# Boundary-layer correction at a thick absorber edge

A thin-mask (Kirchhoff) calculation multiplies the incident wave by the transmission of the material directly above each point. At an absorber edge of finite thickness, diffraction inside the film mixes the two sides. The net effect on the zero-spatial-frequency amplitude is one complex length $M$, the lateral integral of the true field minus the Kirchhoff field. In the paraxial model defined below, a weak edge gives

$$M\simeq-\frac{4}{15\sqrt{\pi}}\,e^{i\pi/4}(ah)^2\sqrt{\frac{h}{2k}},\qquad |ah|\ll1,$$

where $h$ is the edge thickness, $k=2\pi/\lambda$ is the vacuum wavenumber, and $a=k(\beta+i\delta)$. There is no term linear in $a$. Two derivations follow, one in real space and one by Laplace transform.

## Model and conventions

The time factor is $e^{-i\omega t}$, and the refractive index of the absorber is $n=1-\delta+i\beta$ with $\delta,\beta\ge0$. The wave travels along $+z$. The absorber fills $x>0$, $0<z<h$; the rest is vacuum. The electric field is parallel to the edge, so it obeys the scalar equation $E_{xx}+E_{zz}+n^2k^2E=0$.

Write $E=u\,e^{ikz}$. This gives

$$u_{zz}+2ik\,u_z+u_{xx}+k^2(n^2-1)u=0 .$$

The paraxial model drops $u_{zz}$ and replaces $n^2-1$ by $2(n-1)$. Since $ik(n-1)=-k(\beta+i\delta)=-a$, the model is

$$u_z=D\,u_{xx}-a\,\theta(x)\,u,\qquad D=\frac{i}{2k},\qquad u(x,0)=1, \tag{1}$$

with $\theta(x)=1$ for $x>0$ and $0$ for $x<0$. The root used below is $\sqrt D=e^{i\pi/4}/\sqrt{2k}$.

Without the diffraction term $D\,u_{xx}$, equation (1) gives the Kirchhoff field

$$u_K(x,z)=\begin{cases}1,&x<0\\ e^{-az},&x>0.\end{cases}$$

The quantity sought is

$$M(z)=\int_{-\infty}^{\infty}\left[u(x,z)-u_K(x,z)\right]dx \quad\text{at } z=h .$$

The field has oscillating Fresnel tails. Lateral integrals are therefore defined with $D=(i+\varepsilon)/(2k)$, $\varepsilon>0$, followed by $\varepsilon\to0$. For $\varepsilon>0$ the tails decay.

## First derivation: a balance in real space

**Step 1: an equation for $M$.** Let $w=u-u_K$. On each side of the edge,

$$w_z=D\,u_{xx}-a\,\theta(x)\,w .$$

Integrate over $x$. The slope $u_x$ is continuous at $x=0$, because the coefficient $a\theta(x)$ in (1) is bounded. The slope vanishes far from the edge, where $u$ is uniform. The diffraction term therefore integrates to zero, and

$$\frac{dM}{dz}=-a\int_0^\infty w\,dx,\qquad M(0)=0. \tag{2}$$

Diffraction moves amplitude sideways without changing its integral. The integral changes when the absorber acts on the amplitude that has been moved.

For $a=0$ both $u$ and $u_K$ equal 1, so $w$ starts at first order in $a$. The right side of (2) then starts at second order. This proves that the linear term of $M$ vanishes. It also shows that the first-order field is enough to obtain the second-order $M$.

**Step 2: the first-order field.** Put $u=1-a\,v+O(a^2)$. Equation (1) gives

$$v_z=D\,v_{xx}+\theta(x),\qquad v(x,0)=0 .$$

The source $\theta(x)$ acts at every depth and spreads with the kernel $e^{-x^2/(4D\tau)}/\sqrt{4\pi D\tau}$, where $\tau$ is the distance travelled since emission. The kernel integrated over the half-space $x'>0$ gives

$$v(x,z)=\int_0^z\left[1-\tfrac12\,\mathrm{erfc}\!\left(\frac{x}{\sqrt{4D\tau}}\right)\right]d\tau .$$

For $x>0$ the Kirchhoff field is $1-az+O(a^2)$. Hence, to first order,

$$w=a(z-v)=\frac a2\int_0^z\mathrm{erfc}\!\left(\frac{x}{\sqrt{4D\tau}}\right)d\tau,\qquad x>0. \tag{3}$$

For $x<0$ the same calculation gives $w=-av$, which is the negative of (3) with $x$ replaced by $|x|$. The first-order disturbance is odd about the edge. This is the linear cancellation seen point by point.

**Step 3: the integral over the absorber side.** For $c=\sqrt{4D\tau}$, integration by parts gives

$$\int_0^\infty \mathrm{erfc}(x/c)\,dx=\frac{c}{\sqrt\pi}.$$

With $\varepsilon>0$ the phase of $c$ is below $\pi/4$, so the integrand decays and the formula holds for this complex $c$. Therefore

$$\int_0^\infty w\,dx=a\int_0^z\sqrt{\frac{D\tau}{\pi}}\,d\tau=\frac{2a}{3}\sqrt{\frac D\pi}\,z^{3/2}.$$

**Step 4: the integral over depth.** Insert this in (2) and integrate from $0$ to $h$:

$$M=-\frac{2a^2}{3}\sqrt{\frac D\pi}\int_0^h z^{3/2}dz=-\frac{4a^2}{15}\sqrt{\frac D\pi}\,h^{5/2}.$$

With $\sqrt D=e^{i\pi/4}/\sqrt{2k}$ this is

$$M=-\frac{4}{15\sqrt\pi}\,e^{i\pi/4}(ah)^2\sqrt{\frac{h}{2k}} .$$

## Second derivation: Laplace transform in depth

This route solves (1) for finite $a$ and expands at the end.

**Step 1: transform.** Let $U(x,p)=\int_0^\infty e^{-pz}u(x,z)\,dz$ with $p>0$. The absorber is continued to all depths for this purpose. The field at $z=h$ is unaffected, because (1) propagates forward in $z$. The transformed equation is

$$pU-1=D\,U_{xx}-a\,\theta(x)\,U .$$

Its bounded solutions are

$$U=\frac1p+A\,e^{x\sqrt{p/D}}\ (x<0),\qquad U=\frac1{p+a}+B\,e^{-x\sqrt{(p+a)/D}}\ (x>0),$$

where the roots have positive real parts. The first term on each side is the transform of $u_K$. The exponentials are the boundary layer.

**Step 2: match at the edge.** Continuity of $U$ and of $U_x$ requires

$$B-A=\frac{a}{p(p+a)},\qquad A\sqrt p=-B\sqrt{p+a}.$$

The solution is

$$A=-\frac{a}{p(p+a)}\,\frac{\sqrt{p+a}}{\sqrt p+\sqrt{p+a}},\qquad B=\frac{a}{p(p+a)}\,\frac{\sqrt p}{\sqrt p+\sqrt{p+a}}.$$

**Step 3: integrate over $x$.** The two exponentials contribute $A\sqrt{D/p}$ and $B\sqrt{D/(p+a)}$. Their sum is

$$\hat M(p)=-\frac{\sqrt D\,a^2}{[p(p+a)]^{3/2}\left(\sqrt p+\sqrt{p+a}\right)} .$$

Use $a/(\sqrt p+\sqrt{p+a})=\sqrt{p+a}-\sqrt p$ to split it:

$$\hat M(p)=-a\sqrt D\left[\frac{1}{p^{3/2}(p+a)}-\frac{1}{p\,(p+a)^{3/2}}\right].$$

**Step 4: invert.** The function $2\sqrt{z/\pi}$ has the transform $p^{-3/2}$, and a factor $e^{-az}$ replaces $p$ by $p+a$. The convolution theorem turns both products into integrals over $0<s<h$:

$$M=-2a\sqrt{\frac D\pi}\int_0^h\sqrt s\left[e^{-a(h-s)}-e^{-as}\right]ds .$$

The bracket equals $2e^{-ah/2}\sinh[a(s-h/2)]$. With $s=ht$,

$$M=-\frac{4}{\sqrt\pi}\,e^{i\pi/4}\sqrt{\frac{h}{2k}}\;ah\,e^{-ah/2}\int_0^1\sqrt t\,\sinh\!\left[ah\left(t-\tfrac12\right)\right]dt. \tag{4}$$

**Step 5: expand.** For $|ah|\ll1$ replace $\sinh y$ by $y$ and $e^{-ah/2}$ by 1. Since

$$\int_0^1\sqrt t\left(t-\tfrac12\right)dt=\frac25-\frac13=\frac1{15},$$

equation (4) becomes

$$M\simeq-\frac{4}{15\sqrt\pi}\,e^{i\pi/4}(ah)^2\sqrt{\frac h{2k}},$$

in agreement with the first derivation.

Equation (4) also supplies the next terms. The cubic term of $\sinh$ gives

$$M=M_2\,e^{-ah/2}\left[1+\frac{13}{504}(ah)^2+O\!\left((ah)^4\right)\right], \tag{5}$$

where $M_2$ denotes the leading formula. The factor $e^{-ah/2}$ is the transmission of half the absorber thickness.

## What each route assumes

Both routes share the paraxial model (1): a unit plane wave at normal incidence, a straight vertical sidewall, a uniform absorber, and no reflected wave. Both use the damping convention for lateral integrals.

| | Real-space balance | Laplace transform |
|---|---|---|
| Strength of the absorber | Finite $a$ in the balance (2); power series in $a$ with $\lvert ah\rvert\ll1$ from Step 2 | Finite $a$ up to (4); $\lvert ah\rvert\ll1$ in Step 5 |
| Condition at the edge | Continuous slope in the balance (2) | Continuous field and slope in the matching |
| Behaviour far away | Slope of $u$ tends to zero | Bounded $U$ selects the decaying exponentials |
| Exchange of operations | Depth and lateral integrals in Step 3 | Lateral integral and Laplace transform |
| Use of uniform $a$ in depth | Constant source strength in Step 2 | Constant coefficients in the transformed equation |

The paraxial premise can be put as a number. Free propagation of spatial frequency $q$ has the longitudinal wavenumber

$$\sqrt{k^2-q^2}=k-\frac{q^2}{2k}-\frac{q^4}{8k^3}-\dots$$

Model (1) keeps the quadratic term. At $q=\sqrt{2k/h}$ that term gives a phase of 1 rad across the film. The quartic term then gives $1/(2kh)$ rad. The premise is that this phase is small.

## Numbers for a model molybdenum edge

Take a model of a molybdenum edge with $h=$ 10 nm at $\lambda=$ 13.5 nm. Its optical constants are assumed: $\delta=$ 0.08 and $\beta=$ 0.006. The results below belong to this model.

The expansion parameter is $|ah|=$ 0.373, and the length $\sqrt{h/(2k)}$ is 3.28 nm. The quartic phase $1/(2kh)$ is 0.107 rad.

| Formula for $M$ | Real part (nm) | Imaginary part (nm) |
|---|---|---|
| Leading formula $M_2$ | 0.0553 | 0.0408 |
| $M_2\,e^{-ah/2}$ | 0.0611 | 0.0295 |
| Integral (4) | 0.0608 | 0.0294 |

Relative to (4), the complex error of the leading formula is 18.8 percent in magnitude. With the half-thickness factor it falls to 0.36 percent. These errors concern the expansion in $ah$ within model (1).

The thickness $h$ is varied in the plot of $M$ from (4) and its leading formula $M_2$, with $\lambda=$ 13.5 nm, $\delta=$ 0.08 and $\beta=$ 0.006 held fixed. The real parts stay closer together than the imaginary parts. The imaginary part from (4) turns over and becomes negative in the thicker films, while that of $M_2$ keeps growing.

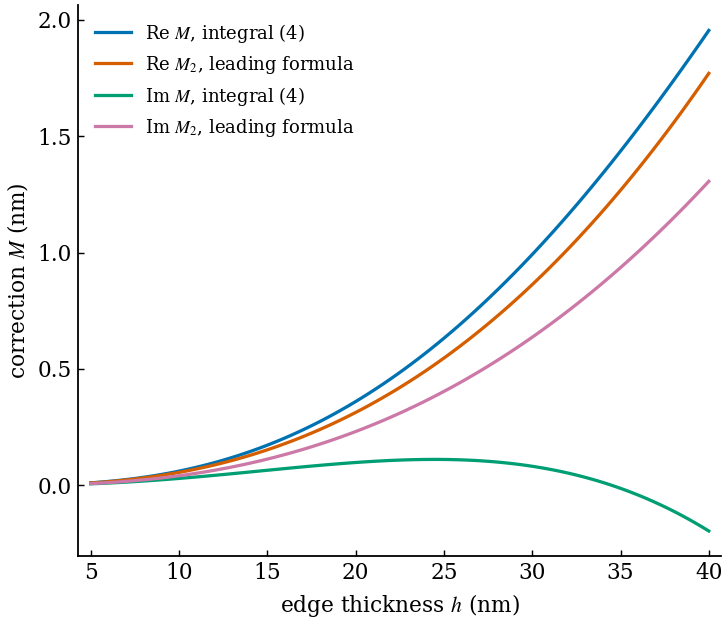

## Using the correction in a mask calculation

**An equivalent edge shift.** Move a Kirchhoff edge by $s$ towards the absorber. Its integrated field changes by $s(1-e^{-ah})$. Equating this to $M$ gives $s=M/(1-e^{-ah})$. Since $1-e^{-ah}=2e^{-ah/2}\sinh(ah/2)$, the half-thickness factor of (5) cancels:

$$s=-\frac{4}{15\sqrt\pi}\,e^{i\pi/4}\,ah\,\sqrt{\frac h{2k}}\left[1-\frac{(ah)^2}{63}+O\!\left((ah)^4\right)\right].$$

For the model edge, (4) gives a real part of 0.120 nm and an imaginary part of −0.140 nm. Because the imaginary part is not zero, no real displacement of the Kirchhoff edge reproduces $M$.

**A line with two edges.** The mirror image of an edge has the same $M$, because (1) is unchanged when $x$ changes sign together with the absorber side. For lines of width $b$ at pitch $P$, with the two edges treated as independent, the zero-order amplitude is

$$c_0=\frac{P-b+b\,e^{-ah}+2M}{P}.$$

For $P=$ 80 nm and $b=$ 40 nm, the model correction changes the zero-order intensity $|c_0|^2$ by 0.281 percent of its Kirchhoff value.

**Scaling and phase.** At fixed $k$, $\delta$ and $\beta$, the leading formula scales as $h^{5/2}$. Doubling the thickness multiplies $M_2$ by 5.66, provided $|ah|$ stays small. A purely absorbing edge has $a^2>0$, so the real part of $M_2$ is negative. A purely phase-shifting edge has $a^2<0$, so the real part is positive. The sign of the correction therefore depends on both $\beta$ and $\delta$, and a thin-mask model needs the complex $M$ to include it.